# Beer–Lambert law and oscillator strength from molar absorptivity

The absorbance of a sample of independent absorbers is proportional to their concentration and to the path length. The constant of proportionality, the molar absorptivity, is the absorption cross section of one absorber expressed per mole and on a decadic scale. Two integrals of it over a band give the oscillator strength and the squared transition dipole moment of that band.

## Conventions and premises

The equations are in SI form. The speed of light in vacuum is $c_0$, the vacuum permittivity $\epsilon_0$, the elementary charge $e$, the electron mass $m_e$, the Avogadro constant $N_A$ and the Planck constant $h=2\pi\hbar$. The letter $c$ denotes molar concentration and $\varepsilon$ the decadic molar absorptivity. The vacuum wavenumber $\tilde\nu$ is related to the angular frequency by $\omega=2\pi c_0\tilde\nu$. The intensity $I$ is power per unit area, averaged over an optical cycle.

The results hold under the following premises.

1. **Beam.** A steady, collimated, monochromatic, linearly polarized beam travels along $z$ through a sample of length $l$. It loses power by absorption and by no other process, and re-emitted light does not return to it.
2. **Absorbers.** The absorbers belong to one species and have a uniform number density $N=N_Ac$. They act independently, so that their states and populations do not depend on $N$. The sample is isotropic.
3. **Weak field.** The field acts in first order of perturbation theory. The initial states $i$ have fixed probabilities $p_i$, with $\sum_ip_i=1$, and the upper states $j$ of the band are empty.
4. **Dipole coupling.** An absorber is nonrelativistic and small compared with the wavelength. It couples to the electric field through its dipole operator $\boldsymbol\mu$, with matrix elements $\boldsymbol\mu_{ji}=\langle j|\boldsymbol\mu|i\rangle$.
5. **Smooth, separate band.** The transition frequencies $\omega_{ji}=(E_j-E_i)/\hbar$ lie densely enough to form a smooth distribution, whose finest structure has width $\delta\omega$. There are times $t$ with $t\,\delta\omega\gg1$ and $\omega t\gg1$ for which the total transition probability is still much less than one. No other band overlaps the one considered.
6. **Surroundings.** The refractive index is 1, and the field at an absorber is the field of the beam. Result D replaces this premise.

The **dipole strength** of the band is the squared transition moment, summed over upper states and averaged over initial states:

$$|\mu|^2=\sum_{i,j}p_i\,|\boldsymbol\mu_{ji}|^2 . \tag{1}$$

The dimensionless **oscillator strengths** of one transition and of the band are defined by

$$f_{ji}=\frac{2m_e\omega_{ji}}{3\hbar e^2}\,|\boldsymbol\mu_{ji}|^2,\qquad f=\sum_{i,j}p_i\,f_{ji}. \tag{2}$$

Each member of a degenerate level counts as a separate state in these sums, so no further degeneracy factor appears.

## Statement of the results

**A. Beer–Lambert law.** Let $\sigma(\tilde\nu)$ be the power taken up by one absorber divided by the intensity. The intensity obeys $dI/dz=-N\sigma I$, and the absorbance of a sample with incident intensity $I_0$ is

$$A\equiv\log_{10}\frac{I_0}{I(l)}=\varepsilon\,c\,l,\qquad \sigma=\frac{\ln10}{N_A}\,\varepsilon . \tag{3}$$

The absorptivity $\varepsilon(\tilde\nu)$ does not depend on $I_0$, $c$ or $l$.

**B. Band integrals.** With both integrals taken over the band,

$$f=\frac{4\epsilon_0m_ec_0^2\ln10}{N_Ae^2}\int\varepsilon\,d\tilde\nu , \tag{4}$$

$$|\mu|^2=\frac{3\epsilon_0hc_0\ln10}{2\pi^2N_A}\int\frac{\varepsilon}{\tilde\nu}\,d\tilde\nu . \tag{5}$$

**C. Relation between the two strengths.** They are connected through a mean wavenumber $\tilde\nu_m$:

$$f=\frac{8\pi^2m_ec_0}{3he^2}\,\tilde\nu_m|\mu|^2,\qquad \tilde\nu_m=\frac{\int\varepsilon\,d\tilde\nu}{\int(\varepsilon/\tilde\nu)\,d\tilde\nu}. \tag{6}$$

**D. Transparent host.** Let the absorbers lie in a nonabsorbing, nonmagnetic, isotropic host of refractive index $n$, and let the field at an absorber be $\Lambda$ times the macroscopic field. If $n$ and $\Lambda$ are constant over the band, Eq. (3) keeps its form, and the right sides of Eqs. (4) and (5) are multiplied by $n/\Lambda^2$.

**Working forms.** In the following table each symbol stands for a numerical value, with $\varepsilon$ in L mol⁻¹ cm⁻¹, $\tilde\nu$ in cm⁻¹, $\sigma$ in cm² and $|\mu|$ in debye. One debye is 3.336 × 10⁻³⁰ C m.

| Equation | Working form | Coefficient |
|---|---|---|
| (3) | $\sigma=K_\sigma\,\varepsilon$ | $K_\sigma$ = 3.82 × 10⁻²¹ |
| (4) | $f=K_f\int\varepsilon\,d\tilde\nu$ | $K_f$ = 4.32 × 10⁻⁹ |
| (5) | $\lvert\mu\rvert^2=K_\mu\int(\varepsilon/\tilde\nu)\,d\tilde\nu$ | $K_\mu$ = 0.00919 |
| (6) | $f=K_{f\mu}\,\tilde\nu_m\lvert\mu\rvert^2$ | $K_{f\mu}$ = 4.70 × 10⁻⁷ |

## Proof

### Step 1. The transition rate

Write the field at an absorber as $\mathbf E=E_0\mathbf u\cos\omega t$, where $\mathbf u$ is a real unit vector. By premise 4 the perturbation is

$$V(t)=-E_0\,(\mathbf u\cdot\boldsymbol\mu)\cos\omega t .$$

An absorber is in state $i$ at $t=0$. In first order the amplitude $a_j$ of an upper state obeys $i\hbar\,da_j/dt=V_{ji}(t)\,e^{i\omega_{ji}t}$, where an $i$ that is not an index is the imaginary unit. Splitting the cosine into two exponentials and integrating gives

$$a_j(t)=\frac{iE_0\,\mathbf u\cdot\boldsymbol\mu_{ji}}{2\hbar}\int_0^t\left[e^{i(\omega_{ji}-\omega)t'}+e^{i(\omega_{ji}+\omega)t'}\right]dt' .$$

The integral of the second exponential has a modulus of at most $2/(\omega_{ji}+\omega)$. The integral of the first equals $t$ at resonance. Their ratio there is at most $1/(\omega t)$, so the second term drops out in the limit $\omega t\gg1$ of premise 5. With the detuning $\Delta=\omega_{ji}-\omega$, the first integral is $(e^{i\Delta t}-1)/(i\Delta)$, and

$$|a_j(t)|^2=\frac{E_0^2\,|\mathbf u\cdot\boldsymbol\mu_{ji}|^2}{4\hbar^2}\;\frac{4\sin^2(\Delta t/2)}{\Delta^2}.$$

As a function of $\Delta$, the last factor has a central peak of height $t^2$, with first zeros at $\pm2\pi/t$. The substitution $x=\Delta t/2$ gives its area:

$$\int_{-\infty}^{\infty}\frac{4\sin^2(\Delta t/2)}{\Delta^2}\,d\Delta=2t\int_{-\infty}^{\infty}\frac{\sin^2x}{x^2}\,dx=2\pi t .$$

For $t\,\delta\omega\gg1$ the peak is narrow compared with the structure of the band. In a sum over transitions it therefore acts as $2\pi t\,\delta(\Delta)$. The total probability grows in proportion to $t$, and its rate of growth, averaged over initial states, is

$$W=\frac{\pi E_0^2}{2\hbar^2}\sum_{i,j}p_i\,|\mathbf u\cdot\boldsymbol\mu_{ji}|^2\,\delta(\omega-\omega_{ji}). \tag{7}$$

This is Fermi's golden rule for a harmonic field. The upper states are empty by premise 3, so no rate of stimulated emission has to be subtracted.

### Step 2. The cross section

In an isotropic sample $W$ is the same for every direction of $\mathbf u$. It therefore equals its mean over three perpendicular directions. The three squared components of $\boldsymbol\mu_{ji}$ add up to $|\boldsymbol\mu_{ji}|^2$, so $|\mathbf u\cdot\boldsymbol\mu_{ji}|^2$ may be replaced by $|\boldsymbol\mu_{ji}|^2/3$ in Eq. (7).

Each transition takes the energy $\hbar\omega$ from the beam, and one absorber takes up the mean power $\hbar\omega W$. Under premise 6 the cycle average of the Poynting vector is

$$I=\tfrac12\,\epsilon_0c_0E_0^2 .$$

The factor $E_0^2$ cancels in the ratio of power to intensity:

$$\sigma=\frac{\hbar\omega W}{I}=\frac{\pi\omega}{3\epsilon_0\hbar c_0}\sum_{i,j}p_i\,|\boldsymbol\mu_{ji}|^2\,\delta(\omega-\omega_{ji}).$$

The cross section is thus independent of the intensity. By premise 2 it is also independent of $N$.

To pass to wavenumbers, put $\tilde\nu_{ji}=\omega_{ji}/(2\pi c_0)$. The scaling rule $\delta(ax)=\delta(x)/a$ for $a>0$ gives $\omega\,\delta(\omega-\omega_{ji})=\tilde\nu\,\delta(\tilde\nu-\tilde\nu_{ji})$. Define the band shape

$$g(\tilde\nu)=\frac{1}{|\mu|^2}\sum_{i,j}p_i\,|\boldsymbol\mu_{ji}|^2\,\delta(\tilde\nu-\tilde\nu_{ji}), \tag{8}$$

which has unit area by Eq. (1). With $\hbar=h/2\pi$ the cross section becomes

$$\sigma(\tilde\nu)=\frac{2\pi^2}{3\epsilon_0hc_0}\,|\mu|^2\,\tilde\nu\,g(\tilde\nu). \tag{9}$$

The distribution of dipole strength over the band therefore has the shape of $\sigma/\tilde\nu$.

### Step 3. Attenuation of the beam (result A)

Consider a slice of the beam with cross-sectional area $a$, between $z$ and $z+dz$. It contains $Na\,dz$ absorbers. Each removes the power $\sigma I(z)$, and by premise 2 these powers add. By premise 1 there is no other loss or gain, so the energy balance of the slice is

$$a\,I(z+dz)-a\,I(z)=-(Na\,dz)\,\sigma I(z).$$

Division by $a\,dz$ gives, in the limit of a thin slice,

$$\frac{dI}{dz}=-N\sigma I .$$

The product $N\sigma$ depends neither on $z$ nor on $I$. Separating the variables and integrating from $0$ to $l$ gives

$$\ln\frac{I_0}{I(l)}=N\sigma l,\qquad I(l)=I_0\,e^{-N\sigma l}. \tag{10}$$

Now use $\log_{10}x=\ln x/\ln10$ and $N=N_Ac$:

$$A=\frac{N\sigma l}{\ln10}=\frac{N_A\sigma}{\ln10}\,c\,l .$$

The coefficient of $c\,l$ is the molar absorptivity, $\varepsilon=N_A\sigma/\ln10$. It contains neither $I_0$ nor $c$ nor $l$, which proves result A. The transmitted fraction is $I(l)/I_0=10^{-A}$.

### Step 4. The band integrals (results B and C)

Divide Eq. (9) by $\tilde\nu$ and integrate over the band. Since $g$ has unit area,

$$\int\frac{\sigma}{\tilde\nu}\,d\tilde\nu=\frac{2\pi^2}{3\epsilon_0hc_0}\,|\mu|^2 . \tag{11}$$

Solving for $|\mu|^2$ and inserting $\sigma=\varepsilon\ln10/N_A$ gives Eq. (5).

Next integrate Eq. (9) as it stands. Each delta function of Eq. (8) picks out its own wavenumber:

$$\int\sigma\,d\tilde\nu=\frac{2\pi^2}{3\epsilon_0hc_0}\sum_{i,j}p_i\,\tilde\nu_{ji}\,|\boldsymbol\mu_{ji}|^2 . \tag{12}$$

The same sum occurs in the oscillator strength. With $\omega_{ji}=2\pi c_0\tilde\nu_{ji}$ and $\hbar=h/2\pi$, Eq. (2) reads

$$f=\frac{8\pi^2m_ec_0}{3he^2}\sum_{i,j}p_i\,\tilde\nu_{ji}\,|\boldsymbol\mu_{ji}|^2 . \tag{13}$$

Eliminating the sum between Eqs. (12) and (13) gives

$$\int\sigma\,d\tilde\nu=\frac{2\pi^2}{3\epsilon_0hc_0}\cdot\frac{3he^2}{8\pi^2m_ec_0}\,f=\frac{e^2}{4\epsilon_0m_ec_0^2}\,f . \tag{14}$$

Solving for $f$ and inserting $\sigma=\varepsilon\ln10/N_A$ gives Eq. (4). No particular form of $g$ was used, so result B holds for a band of any shape or width that meets the premises.

Finally divide Eq. (12) by Eq. (11). The factor $\ln10/N_A$ cancels on the left, which is then the ratio $\tilde\nu_m$ defined in Eq. (6):

$$\tilde\nu_m=\frac{1}{|\mu|^2}\sum_{i,j}p_i\,\tilde\nu_{ji}\,|\boldsymbol\mu_{ji}|^2=\int\tilde\nu\,g(\tilde\nu)\,d\tilde\nu . \tag{15}$$

The sum in Eq. (13) is therefore $\tilde\nu_m|\mu|^2$, which proves result C. The wavenumber that links the two strengths is the centroid of $\varepsilon/\tilde\nu$.

### Step 5. The working coefficients

A litre is $10^3$ cm³, so the unit L mol⁻¹ cm⁻¹ equals $10^3$ cm² mol⁻¹. By Eq. (3), one such unit of absorptivity corresponds to the cross section

$$\sigma_u=\frac{10^3\ln10}{N_A}\ \mathrm{cm^2\,mol^{-1}},$$

and $K_\sigma$ is the value of $\sigma_u$ in cm².

The constant in Eq. (14) is a length, $e^2/(4\epsilon_0m_ec_0^2)$ = 8.853 × 10⁻¹³ cm. The integral $\int\sigma\,d\tilde\nu$ is a length too, and one unit of $\int\varepsilon\,d\tilde\nu$ contributes $\sigma_u\times1\ \mathrm{cm^{-1}}$ to it. In Eq. (5) the unit of wavenumber cancels between $d\tilde\nu$ and $\tilde\nu$. Hence

$$K_f=\frac{4\epsilon_0m_ec_0^2}{e^2}\,\sigma_u\times1\ \mathrm{cm^{-1}},\qquad K_\mu=\frac{3\epsilon_0hc_0}{2\pi^2}\,\frac{\sigma_u}{(1\ \mathrm{debye})^2}.$$

Dividing the working form of Eq. (4) by that of Eq. (5) gives $K_{f\mu}=K_f/K_\mu$. These expressions yield the coefficients in the table.

### Step 6. A transparent host (result D)

Let $E_0$ now be the amplitude of the macroscopic field in the host. The host enters Steps 1 and 2 at two places. First, the absorber is driven by the amplitude $\Lambda E_0$, so the rate in Eq. (7) is multiplied by $\Lambda^2$. Second, a plane wave in a nonmagnetic medium has the magnetic amplitude $nE_0/c_0$, so its intensity is $\tfrac12n\epsilon_0c_0E_0^2$.

The cross section $\hbar\omega W/I$ of Eq. (9) is therefore multiplied by $\Lambda^2/n$. It is still independent of $I$ and $N$, so Step 3 is unchanged. A factor that is constant over the band comes out of both integrals in Step 4, and solving for $f$ and $|\mu|^2$ puts its reciprocal $n/\Lambda^2$ on the right sides of Eqs. (4) and (5). This proves result D. The factor cancels in Eq. (6). The states and matrix elements in these formulas are those of the absorber in the host.

The value of $\Lambda$ requires a further premise. If the local field is taken to be the Lorentz field $\mathbf E+\mathbf P/(3\epsilon_0)$, with host polarization $\mathbf P=\epsilon_0(n^2-1)\mathbf E$, then

$$\Lambda=\frac{n^2+2}{3},\qquad \frac{n}{\Lambda^2}=\frac{9n}{(n^2+2)^2}.$$

The difference $(n^2+2)^2-9n$ factors as $(n-1)(n^3+n^2+5n-4)$, which is positive for $n>1$. Under the Lorentz premise, the uncorrected Eqs. (4) and (5) thus overstate both strengths.

## Consequences

### The scale of the oscillator strength

*A band with $f=1$ has the same integrated cross section as one classical, harmonically bound electron.*

Let the electron have the natural frequency $\omega_0$ and the damping rate $\gamma>0$. Its displacement along the field obeys

$$m_e\left(\ddot x+\gamma\dot x+\omega_0^2x\right)=-eE_0\cos\omega t .$$

The steady solution has the squared amplitude

$$x_0^2=\frac{(eE_0/m_e)^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}.$$

The mean absorbed power is the mean work per unit time against the damping force, $\tfrac12m_e\gamma\omega^2x_0^2$. Division by the intensity gives

$$\sigma_{\mathrm{cl}}=\frac{e^2}{\epsilon_0m_ec_0}\,\frac{\gamma}{v^2+\gamma^2},\qquad v=\omega-\frac{\omega_0^2}{\omega}.$$

Call $G$ the integral of $\gamma/(v^2+\gamma^2)$ over all positive $\omega$. The substitution $\omega\to\omega_0^2/\omega$ reverses the sign of $v$ and shows that $G$ is unchanged when the integrand is multiplied by $\omega_0^2/\omega^2$. Add the two forms and use $dv=(1+\omega_0^2/\omega^2)\,d\omega$:

$$2G=\int_{-\infty}^{\infty}\frac{\gamma\,dv}{v^2+\gamma^2}=\pi .$$

With $d\tilde\nu=d\omega/(2\pi c_0)$ it follows that

$$\int\sigma_{\mathrm{cl}}\,d\tilde\nu=\frac{e^2}{\epsilon_0m_ec_0}\cdot\frac{\pi}{2}\cdot\frac{1}{2\pi c_0}=\frac{e^2}{4\epsilon_0m_ec_0^2},$$

which is Eq. (14) with $f=1$, for any $\omega_0$ and $\gamma$.

The isotropic quantum oscillator has the same strength. The dipole operator connects its ground state to three states at $\omega_0$, each with $|\boldsymbol\mu_{ji}|^2=e^2\hbar/(2m_e\omega_0)$. By Eq. (2) each contributes $1/3$, and the sum is $f=1$.

### Vibronic structure

*If the magnitude of the electronic transition moment does not depend on the nuclear coordinates, Eq. (5) applied to the whole vibronic band gives its square.*

Take Born–Oppenheimer product states for two nondegenerate electronic states. Let $\chi_i$ and $\chi'_j$ be the nuclear wavefunctions of the lower and upper state, and let $\mathbf M(Q)$ be the electronic transition moment at the nuclear coordinates $Q$. Then $\boldsymbol\mu_{ji}=\langle\chi'_j|\mathbf M|\chi_i\rangle$. The functions $\chi'_j$, including any continuum, form a complete set, so

$$\sum_j|\boldsymbol\mu_{ji}|^2=\sum_j\langle\chi_i|\mathbf M^*|\chi'_j\rangle\cdot\langle\chi'_j|\mathbf M|\chi_i\rangle=\langle\chi_i|\,|\mathbf M|^2\,|\chi_i\rangle .$$

For constant $|\mathbf M|$ the right side is $|\mathbf M|^2$ for every $i$. Equation (1) then gives $|\mu|^2=|\mathbf M|^2$, whatever the populations $p_i$.

*For one displaced harmonic mode starting from its lowest level, the dipole strength is shared among the lines by a Poisson distribution.*

Let $\mathbf M$ be independent of the coordinate of this mode (the Condon premise). Let the mode have the wavenumber $\tilde\nu_v$ in both electronic states and be separable from the other nuclear motions. A shift of its equilibrium position changes the lowering operator from $b$ to $b'=b-\sqrt S$, which defines the Huang–Rhys factor $S$.

The lowest level of the lower state obeys $b\chi_0=0$, and hence $b'\chi_0=-\sqrt S\,\chi_0$. Projecting this equation on the upper level $\chi'_k$ gives

$$\sqrt{k+1}\,\langle\chi'_{k+1}|\chi_0\rangle=-\sqrt S\,\langle\chi'_k|\chi_0\rangle .$$

The Franck–Condon factors $P_k=|\langle\chi'_k|\chi_0\rangle|^2$ therefore obey $P_{k+1}=SP_k/(k+1)$. By completeness they add up to 1, which fixes $P_0$:

$$P_k=e^{-S}\frac{S^k}{k!},\qquad \sum_{k=0}^{\infty}kP_k=S\sum_{k=1}^{\infty}P_{k-1}=S . \tag{16}$$

Line $k$ lies at $\tilde\nu_k=\tilde\nu_0+k\tilde\nu_v$, where $\tilde\nu_0$ is the band origin. Let the other nuclear motions give each line a profile of unit area that is symmetric about $\tilde\nu_k$. Equations (15), (16) and (13) then give the mean wavenumber and the oscillator strength of each line:

$$\tilde\nu_m=\tilde\nu_0+S\tilde\nu_v,\qquad f_k=f\,P_k\,\frac{\tilde\nu_k}{\tilde\nu_m}. \tag{17}$$

## Numerical illustration: the first band of a model precursor vapour

A model process gas consists of a precursor vapour in a transparent carrier. It fills an absorption cell of length $l$ = 5 cm at the temperature $T$ = 400 K, and the partial pressure of the precursor is $p$ = 100 Pa. The gas is taken to be ideal and to obey premises 1 to 6.

The first absorption band is taken to be the progression of Eq. (16) with Gaussian lines of standard deviation $w$. By Eqs. (3) and (9) its absorbance has the form

$$A(\tilde\nu)=A_*\,\frac{\tilde\nu}{\tilde\nu_0}\sum_{k=0}^{\infty}\frac{S^k}{k!}\exp\left[-\frac{(\tilde\nu-\tilde\nu_k)^2}{2w^2}\right]. \tag{18}$$

The five parameters of this spectrum are assumed, and all results below belong to the model.

| Assumed parameter | Value |
|---|---|
| Band origin $\tilde\nu_0$ | 36000 cm⁻¹ |
| Vibrational wavenumber $\tilde\nu_v$ | 1400 cm⁻¹ |
| Huang–Rhys factor $S$ | 1.2 |
| Standard deviation $w$ | 400 cm⁻¹ |
| Absorbance amplitude $A_*$ | 0.4 |

**From absorbance to absorptivity.** The ideal gas law, with gas constant $R$, gives $c=p/(RT)$ = 3.01 × 10⁻⁵ mol L⁻¹, or $N$ = 1.81 × 10¹⁶ cm⁻³. By Eq. (3), $\varepsilon(\tilde\nu)$ is Eq. (18) with $A_*$ replaced by $\varepsilon_*=A_*/(c\,l)$ = 2660 L mol⁻¹ cm⁻¹.

At the centre of the line $k=1$ the absorbance is 0.500. The absorptivity there is 3330 L mol⁻¹ cm⁻¹ and the cross section is 1.27 × 10⁻¹⁷ cm². Equation (10) gives a transmitted fraction of 0.316.

**The two integrals.** The line centres lie at least 90 standard deviations above zero, and the Gaussians are integrated over the whole real axis. Each has the area $\sqrt{2\pi}\,w$, and the weights $S^k/k!$ add up to $e^S$. With Eq. (6),

$$\int\frac{\varepsilon}{\tilde\nu}\,d\tilde\nu=\varepsilon_*\,\frac{\sqrt{2\pi}\,w\,e^S}{\tilde\nu_0},\qquad \int\varepsilon\,d\tilde\nu=\tilde\nu_m\int\frac{\varepsilon}{\tilde\nu}\,d\tilde\nu .$$

Equation (17) gives $\tilde\nu_m$ = 37680 cm⁻¹. The first integral is 246 L mol⁻¹ cm⁻¹, and the second is 9.27 × 10⁶ L mol⁻¹ cm⁻².

The tallest peak of the spectrum is the line $k=1$, beyond which the progression trails off toward high wavenumbers. The plot shows the absorbance of Eq. (18) for the assumed parameters, together with $A\,\tilde\nu_0/\tilde\nu$, which has the shape of $\varepsilon/\tilde\nu$ and hence of the distribution of dipole strength. The centroid $\tilde\nu_m$ of this second curve lies $S\tilde\nu_v$ = 1680 cm⁻¹ above the origin, a little beyond the tallest peak.

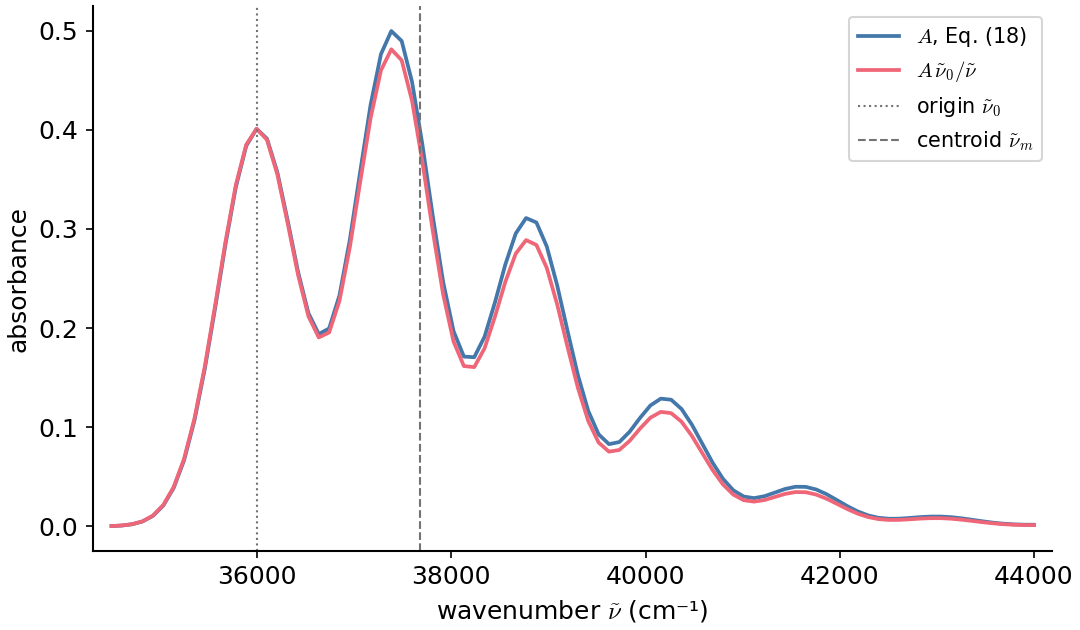

**The strengths.** Multiplying the first integral by $K_\mu$ gives $|\mu|^2$ = 2.26 debye², so the root-mean-square electronic transition moment in the initial states is 1.50 debye. Multiplying the second by $K_f$ gives $f$ = 0.0400.

Equations (16) to (18) distribute this strength over the lines as follows.

| $k$ | $\tilde\nu_k$ (cm⁻¹) | $P_k$ | $A(\tilde\nu_k)$ | $\varepsilon(\tilde\nu_k)$ (L mol⁻¹ cm⁻¹) | $f_k$ |
|---|---|---|---|---|---|
| 0 | 36000 | 0.301 | 0.401 | 2668 | 0.0115 |
| 1 | 37400 | 0.361 | 0.500 | 3327 | 0.0144 |
| 2 | 38800 | 0.217 | 0.312 | 2074 | 0.00894 |
| 3 | 40200 | 0.0867 | 0.129 | 861 | 0.00371 |
| 4 | 41600 | 0.0260 | 0.0402 | 268 | 0.00115 |

The lines with $k\ge5$ contribute the remaining 3.57 × 10⁻⁴. The origin line carries 28.8 % of the oscillator strength. Using the origin $\tilde\nu_0$ in place of $\tilde\nu_m$ in Eq. (6) would understate $f$ by the fraction $S\tilde\nu_v/\tilde\nu_m$, which is 4.5 %. With $\tilde\nu_m$, Eq. (6) returns the value found from the band area, $f$ = 0.0400.